Appendix. The Nijboer–de Wette sum for point multipoles

1. Conventions and result

Let R run over a three-dimensional Bravais lattice with primitive cell volume V, and G over its reciprocal lattice, so that exp(iG·R) = 1. A vector symbol in a power or in a radial function stands for its length. The spherical harmonics Y_lm are orthonormal on the unit sphere, carry the Condon–Shortley phase and depend on the direction of their argument. The solid harmonic H(r) = r^l Y_lm(r) is a homogeneous polynomial of degree l in the Cartesian components of r, and ∇²H = 0. The Fourier transform of a function f is f̃(q) = ∫ f(r) exp(−iq·r) d³r. The incomplete gamma functions are

γ(ν, x) = ∫₀^x s^(ν−1) exp(−s) ds,   Γ(ν, x) = Γ(ν) − γ(ν, x),

and throughout ν = l + 1/2. In units where the Coulomb kernel is 1/r, the potential of a point multipole and its lattice sum are

u(r) = Y_lm(r)/r^(l+1) = H(r)/r^(2l+1),   S_lm(d) = Σ′_R u(R + d).   (1)

The offset d allows for a crystal with a basis. The prime omits the term with R + d = 0, if there is one. The number of lattice points in a shell grows as r² dr, so the sum converges absolutely for l ≥ 3. For these l, and for any inverse length η > 0, the result to be derived is

S_lm(d) = [1/Γ(ν)] { Σ′_R Γ(ν, η²|R + d|²) Y_lm(R + d)/|R + d|^(l+1)
   + (−i)^l [π^(3/2) 2^(2−l)/V] Σ_(G≠0) G^(l−2) exp(−G²/4η²) Y_lm(G) exp(iG·d) }.   (2)

At d = 0 this is the Nijboer–de Wette sum. The terms of both series fall off as a Gaussian times a power. Since Γ(ν) = (2l−1)!! √π/2^l, with (−1)!! = 1, the coefficient of the reciprocal series can be written

π^(3/2) 2^(2−l)/Γ(ν) = 4π/(2l−1)!!.   (3)

Each derivation also shows that there is no self term for l > 0, that the G = 0 term vanishes for l > 2, and that for l = 2 a direction-dependent constant has to be added to (2).

2. First derivation: Gaussian integral and Poisson summation

Splitting the power. Euler's integral for Γ(ν), with the substitution s = t r², gives for r ≠ 0

1/r^(2l+1) = [1/Γ(ν)] ∫₀^∞ t^(ν−1) exp(−t r²) dt.   (4)

Multiply by H(r) and cut the range of integration at t = η². The part above the cut is u(r) Γ(ν, η²r²)/Γ(ν), and its lattice sum is the first series of (2). The part below the cut is

u_long(r) = [1/Γ(ν)] ∫₀^(η²) t^(ν−1) H(r) exp(−t r²) dt.   (5)

The self term. The function (5) is finite at the origin, where it equals H(0) η^(2ν)/Γ(ν + 1). To extend its sum over the whole lattice, we add the omitted point and subtract this value. For l = 0 the amount subtracted is 2ηY_00/√π. For l > 0 a homogeneous polynomial of degree l vanishes at the origin, so the prime can be dropped with no correction.

Take l ≥ 3. The integral of the absolute value of each term is at most |u(R + d)|, and these bounds have a finite sum. By Fubini's theorem the sum and the integral can be interchanged:

Σ_R u_long(R + d) = [1/Γ(ν)] ∫₀^(η²) t^(ν−1) Θ(t) dt,
Θ(t) = Σ_R H(R + d) exp(−t|R + d|²).   (6)

Transform of the summand. For a real vector b, complete the square and shift the variable to s = r − b/2t:

∫ H(r) exp(−t r² + b·r) d³r = exp(b²/4t) ∫ H(s + b/2t) exp(−t s²) d³s
   = (π/t)^(3/2) exp(b²/4t) H(b/2t).   (7)

The second equality is the mean value theorem for harmonic functions: the average of H over each sphere centred on b/2t equals its value at the centre, and the remaining Gaussian integrates to (π/t)^(3/2). Both sides of (7) are entire functions of the components of b, so the identity extends to b = −iq. Homogeneity gives H(−iq/2t) = (−i/2t)^l H(q), and therefore

∫ H(r) exp(−t r²) exp(−iq·r) d³r = (π/t)^(3/2) (−i/2t)^l H(q) exp(−q²/4t).   (8)

Poisson summation. For a smooth function that decreases, with all its derivatives, faster than any power, Poisson's formula reads Σ_R f(R + d) = (1/V) Σ_G f̃(G) exp(iG·d). The summand of Θ is such a function for each t > 0, so

Θ(t) = (−i)^l [π^(3/2) 2^(−l)/V] t^(−l−3/2) Σ_G H(G) exp(−G²/4t) exp(iG·d).   (9)

The term G = 0 is zero because H(0) = 0. When (9) is inserted in (6), the powers of t combine to t^(ν−1) t^(−l−3/2) = t^(−2), whatever the value of l. The substitution s = 1/t gives

∫₀^(η²) t^(−2) exp(−G²/4t) dt = (4/G²) exp(−G²/4η²).   (10)

The integrated terms form an absolutely convergent series, which justifies integrating term by term. With H(G) = G^l Y_lm(G) and 4 × 2^(−l) = 2^(2−l), they are the second series of (2). This proves (2) for l ≥ 3.

The G = 0 term for general l. For l ≤ 2 the sum (1) needs a prescription. Multiply each term by exp(−ik·r − εr²), where r = R + d, ε > 0 and k is not a reciprocal lattice vector. The sum now converges absolutely for any l. In (9), t is replaced by t + ε, and G by G + k everywhere except in the phase exp(iG·d). All the lengths |G + k| are bounded away from zero, so the modified Θ stays bounded as t + ε → 0, and the limit ε → 0 can be taken under the integral.

The outcome is (2) with the phase exp(−ik·r) in the first series and with G + k in the second, together with the self term if l = 0 and d is a lattice vector. The second series now contains a contribution from G = 0, which by (3) is

D(k) = (−i)^l [4π/((2l−1)!! V)] k^(l−2) exp(−k²/4η²) Y_lm(k).   (11)

All other terms are continuous at k = 0. As k → 0 along a fixed unit vector n, D tends to zero for l > 2. For l = 1 and l = 0 it grows as 1/k and 1/k², unless Y_lm(n) = 0. For l = 2 it has a finite limit that depends on the direction of approach:

D → −(4π/3) Y_2m(n)/V.   (12)

3. Second derivation: screening clouds and Poisson's equation

The lattice is symmetric under R → −R, so S_lm(d) is the electrostatic potential at d of identical point multipoles on all lattice sites, with any multipole at d itself left out. We subtract from each multipole a smooth charge cloud of the same moment, and then add the clouds back as a periodic density. Potential and density are related by ∇²v = −4πρ.

Potential of one cloud. Take

ρ(r) = N r^l exp(−η²r²) Y_lm(r),   (13)

with N to be fixed. The expansion of the Coulomb kernel in spherical harmonics gives the potential that vanishes at infinity as the sum of the contributions from the charge inside and outside the radius r:

v(r) = [4πN/(2l+1)] Y_lm(r) { r^(−l−1) ∫₀^r s^(2l+2) exp(−η²s²) ds + r^l ∫_r^∞ s exp(−η²s²) ds }.   (14)

With x = η²r², the first integral is γ(ν + 1, x)/(2η^(2l+3)) and the second is exp(−x)/(2η²). At large r the first tends to Γ(ν + 1)/(2η^(2l+3)). We require v to approach u there. Since Γ(ν + 1) = (2l+1) Γ(ν)/2, this fixes

N = η^(2l+3)/(π Γ(ν)).   (15)

Equation (14) becomes v = u [γ(ν + 1, x) + x^ν exp(−x)]/Γ(ν + 1). Integration by parts gives γ(ν + 1, x) = ν γ(ν, x) − x^ν exp(−x), so that

v(r) = u(r) γ(ν, η²r²)/Γ(ν),   u(r) − v(r) = u(r) Γ(ν, η²r²)/Γ(ν).   (16)

The difference u − v is the potential of a screened multipole, and its lattice sum is the first series of (2).

The self term. The ratio γ(ν, x)/x^ν is an entire function of x, so v is H(r) times a smooth function of r². For l > 0 the potential of a cloud therefore vanishes at its own centre. The cloud at an omitted site can be included at no cost, and

S_lm(d) = Σ′_R [u(R + d) − v(R + d)] + Φ(d),   Φ(d) = Σ_R v(R + d).   (17)

For l ≥ 3 the series for Φ and those for its derivatives converge uniformly on a cell. Hence Φ is smooth and periodic, equals its Fourier series Σ_G Φ_G exp(iG·d), and satisfies ∇²Φ = −4πw, where w(d) = Σ_R ρ(R + d) is the density of all the clouds.

Fourier coefficients of the density. The integrals of the displaced clouds over one cell join into the integral of one cloud over all space, so w_G = ρ̃(G)/V. Insert the Rayleigh expansion

exp(−iG·r) = 4π Σ_(l′m′) (−i)^l′ j_l′(Gr) Y_l′m′(G) Y_l′m′*(r),

in which j_l is the spherical Bessel function. Orthonormality selects l′ = l and m′ = m:

w_G = (4πN/V) (−i)^l Y_lm(G) ∫₀^∞ r^(l+2) j_l(Gr) exp(−η²r²) dr.   (18)

To evaluate the radial integral, use the power series

j_l(z) = √π Σ_(p≥0) (−1)^p z^(2p+l)/[2^(2p+l+1) p! Γ(p + l + 3/2)]

and the moments ∫₀^∞ r^(2p+2l+2) exp(−η²r²) dr = Γ(p + l + 3/2)/(2η^(2p+2l+3)). The gamma functions cancel. What remains is the absolutely convergent exponential series in −G²/4η², so termwise integration is allowed and gives

∫₀^∞ r^(l+2) j_l(Gr) exp(−η²r²) dr = √π G^l exp(−G²/4η²)/(2^(l+2) η^(2l+3)).   (19)

For G ≠ 0, Poisson's equation gives Φ_G = 4πw_G/G². The powers of η in (15) and (19) cancel, leaving

Φ_G = (−i)^l [π^(3/2) 2^(2−l)/(V Γ(ν))] G^(l−2) exp(−G²/4η²) Y_lm(G).   (20)

These are the coefficients of the second series of (2).

The mean potential. At G = 0, Poisson's equation requires w_0 = 0, which holds for l > 0 because the cloud carries no net charge. The equation leaves Φ_0 undetermined, and we obtain it by averaging (17) over a cell:

Φ_0 = (1/V) ∫ v(r) d³r.   (21)

For l ≥ 3 this integral converges absolutely. The angular integration can then be done first, and it gives zero. This completes the second proof of (2).

The mean potential for l = 2. Here v falls off as 1/r³, and (21) depends on how infinity is approached. Restrict R to a bounded body r < Lσ(Ω) with a piecewise smooth surface, where Ω denotes the direction and σ > 0 fixes the shape, and let L → ∞. The derivatives of v fall off at least as 1/r⁴, so their sums converge absolutely and do not depend on the shape. Shifting d by a lattice vector alters a surface layer of order L² terms, each of order 1/L³, so the limit is periodic. The coefficients (20) are thus unchanged.

The cells of the included sites fill the body up to a surface layer of the same kind, so Φ_0 is the limit of (21) taken over the body. By (16), the radial integral in the direction Ω is ln(ηLσ) plus a constant plus a remainder that vanishes as L → ∞. The angular integration removes every part that is independent of Ω, and

Φ_0 = (1/V) ∫ Y_2m(Ω) ln σ(Ω) dΩ.   (22)

This vanishes for a sphere. A slab with normal n, taken as the limit of discs of growing radius, has σ = 1/|μ|, where μ is the cosine of the angle from n. By the addition theorem, the average of Y_2m over the azimuth about n is Y_2m(n) P_2(μ), with the Legendre polynomial P_2(μ) = (3μ² − 1)/2. Hence

Φ_0 = −(4π/V) Y_2m(n) ∫₀^1 P_2(μ) ln μ dμ = −(4π/3) Y_2m(n)/V.   (23)

This coincides with (12). The limit k → 0 along n and the summation over a slab with normal n define the same l = 2 sum.

4. What each route assumes

Both routes take a three-dimensional Bravais lattice, identical point multipoles on its sites, and a positive η. For l ≥ 3 both rest on absolute convergence, which makes the value independent of the order of summation. Since (1) does not contain η, the right side of (2) is independent of η. Neither derivation uses a result of the other.

The first route assumes that the summand is a homogeneous harmonic polynomial times a power of r. Harmonicity enters through the mean value theorem in (7), homogeneity in (8), and the power law in (4). Its analytical tools are Poisson's summation formula for Gaussians and the interchange of sum and integral. It makes no use of a field equation for u. For l > 0 the same steps therefore apply to H(r)/r^(2β) with any real β such that 2β > l + 3. In that case β replaces ν in (4) to (6), and the power t^(−2) in (10) becomes t^(β−l−5/2). For l ≤ 2 the route assumes a phase modulation and a Gaussian convergence factor, with the limit ε → 0 taken before k → 0.

The second route assumes that u is a Coulomb potential. This ties the radial exponent to l, and it supplies both the radial solution (14) and the factor 1/G² in (20). Its tools are superposition, the Rayleigh expansion and the Fourier series of a smooth periodic function. The Gaussian shape serves to put (14) and (18) in closed form. Any smooth, rapidly decreasing cloud with the same angular dependence and the same moment leads to a splitting of the form (17), with other radial functions in the two series. The mean potential is not fixed by the field equation and needs the separate step (21). For l = 2 the route assumes a body that grows at fixed shape.

5. The l = 4 and l = 6 crystal field at the cation site of CaF₂

In the fluorite structure the cations occupy a face-centred cubic lattice with cube edge a and V = a³/4, and the anions lie at the offsets d = ±(a/4)(1, 1, 1). We take a = 5.466 Å (compiled value, Råsander 2015). The ions are modelled as fixed point charges qe, where e is the elementary charge, with the assumed charge numbers q = 2 for Ca and q = −1 for F. The results below are those of this point-charge model. The origin is a cation site, the axes lie along the cube edges, and energies are in SI form.

Let U(r) be the potential energy of an electron in the field of all the other ions, at positions r_j. Inside the nearest-neighbour distance √3 a/4 = 2.37 Å, the expansion of the Coulomb kernel gives

U(r) − U(0) = −(e²/4πε₀) Σ_(l≥1) Σ_m [4π/(2l+1)] r^l Y_lm*(r) Σ′_j q_j u(r_j).   (24)

For l ≥ 3 the last sum is the charge-weighted sum of S_lm(d) over the three sublattices. For the lower orders we sum over growing cubes centred on the site, so that each order of (24) has cubic symmetry.

Write C_lm = √(4π/(2l+1)) Y_lm. Inversion removes the odd l. For l ≤ 6, the fourfold z axis and the mirror plane y = 0 leave C_l0 and the combination C_l4 + C_l,−4. Each order must also take the same value on the x axis as on the z axis. On the z axis C_l0 = 1 and C_l4 = 0. On the x axis C_20 = −1/2, C_40 = 3/8, C_44 = √70/16, C_60 = −5/16 and C_64 = −3√14/32. The condition removes l = 2 and fixes the two remaining combinations:

U(r) − U(0) = A_4 r⁴ [C_40 + √(5/14) (C_44 + C_4,−4)]
   + A_6 r⁶ [C_60 − √(7/2) (C_64 + C_6,−4)] + terms with l ≥ 8.   (25)

Comparing (24) and (25) on the z axis, with θ the polar angle, gives

A_l = −(e²/4πε₀) T_l/a^(l+1),   T_l = Σ′_j q_j (a/r_j)^(l+1) P_l(cos θ_j).   (26)

The reciprocal vectors are G = (2π/a)(h₁, h₂, h₃), with the three integers all even or all odd. The phases exp(iG·d) of the sublattices combine into the structure factor

Q(G) = 2 − 2 cos[π(h₁ + h₂ + h₃)/2].   (27)

It equals 2 for odd indices. For even indices it equals 0 if their sum is a multiple of 4, and 4 otherwise. Since P_l is proportional to Y_l0, equations (2) and (3) give

T_l = Σ′_j q_j (a/r_j)^(l+1) P_l(cos θ_j) Γ(ν, η²r_j²)/Γ(ν)
   + (−i)^l [16π/(2l−1)!!] Σ_(G≠0) Q(G) (Ga)^(l−2) exp(−G²/4η²) P_l(cos θ_G).   (28)

The factor (−i)^l is +1 for l = 4 and −1 for l = 6, and neither order has a self term or a G = 0 term. The table lists the two series of (28), summed over the ions with |x|, |y|, |z| ≤ (3/2)a and over the reciprocal vectors with |h₁|, |h₂|, |h₃| ≤ 6.

l | ηa | real-space series | reciprocal series | T_l
4 | 2.5 | 184.998 | -1.179 | 183.819
4 | 3.5 | 173.112 | 10.706 | 183.819
4 | 4.5 | 117.290 | 66.529 | 183.819
6 | 2.5 | -674.277 | -2.766 | -677.043
6 | 3.5 | -640.534 | -36.509 | -677.043
6 | 4.5 | -546.189 | -130.854 | -677.043

The two series change with η, while for each l the three totals agree to within one part in a million. The unsplit sum (26) over the same cube, with weights 1/2, 1/4 and 1/8 for ions on its faces, edges and corners, gives T_4 = 183.82 and T_6 = -677.03. Both agree with the table to within one part in a thousand. The crystal-field coefficients of the model are

A_4 = −0.542 eV/Å⁴,   A_6 = 0.0669 eV/Å⁶.

The eight nearest anions have cos²θ = 1/3, for which P_4 = −7/18 and P_6 = 2/9. Taken alone they give T_4 = 204.4 and T_6 = -622.8. The rest of the lattice thus reduces the l = 4 coefficient to 0.899 times its nearest-neighbour value and raises the l = 6 coefficient to 1.09 times its nearest-neighbour value. Along a body diagonal the two brackets in (25) equal −2/3 and 16/9. Since A_4 is negative and A_6 is positive, both terms raise the energy of the electron in the directions of the nearest anions.

The total stays flat at T_4 = 183.8 while the two series of (28), plotted for l = 4 against ηa with the same charges and cutoffs as in the table, trade places. The real-space series carries almost the whole sum at small ηa, and the reciprocal series takes over once the screening clouds are narrow enough to lie mostly inside the nearest-neighbour distance. The gap between the total and the line at 204.4, the value for the eight nearest anions alone, is the contribution of the rest of the lattice.

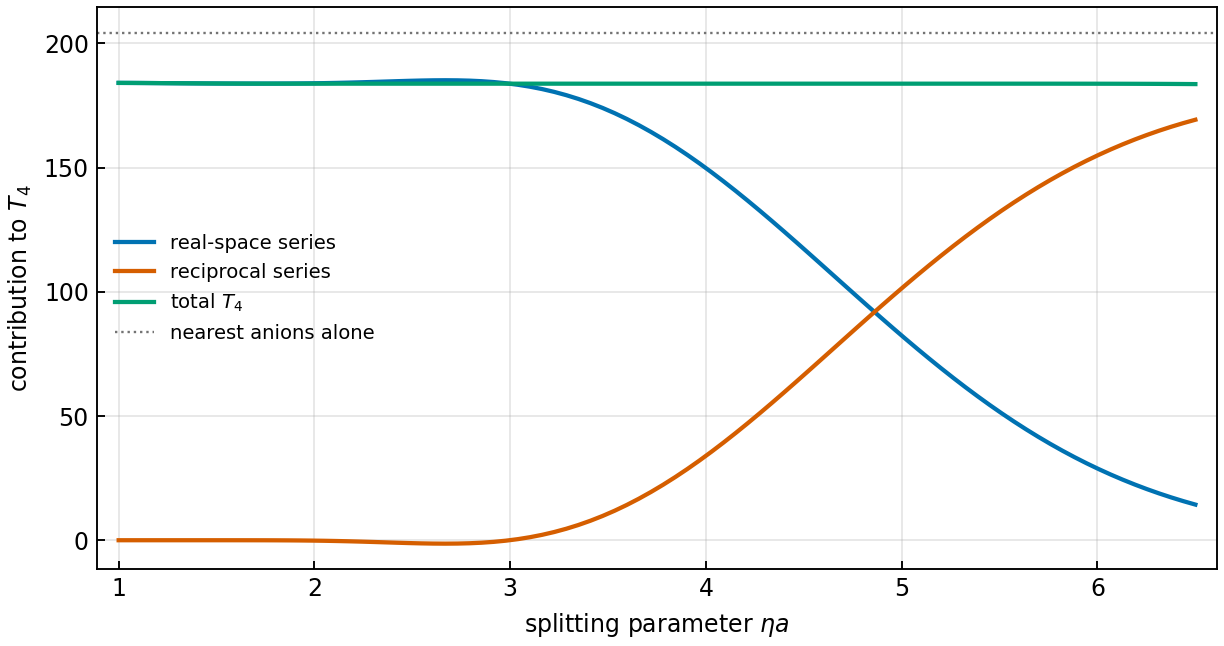

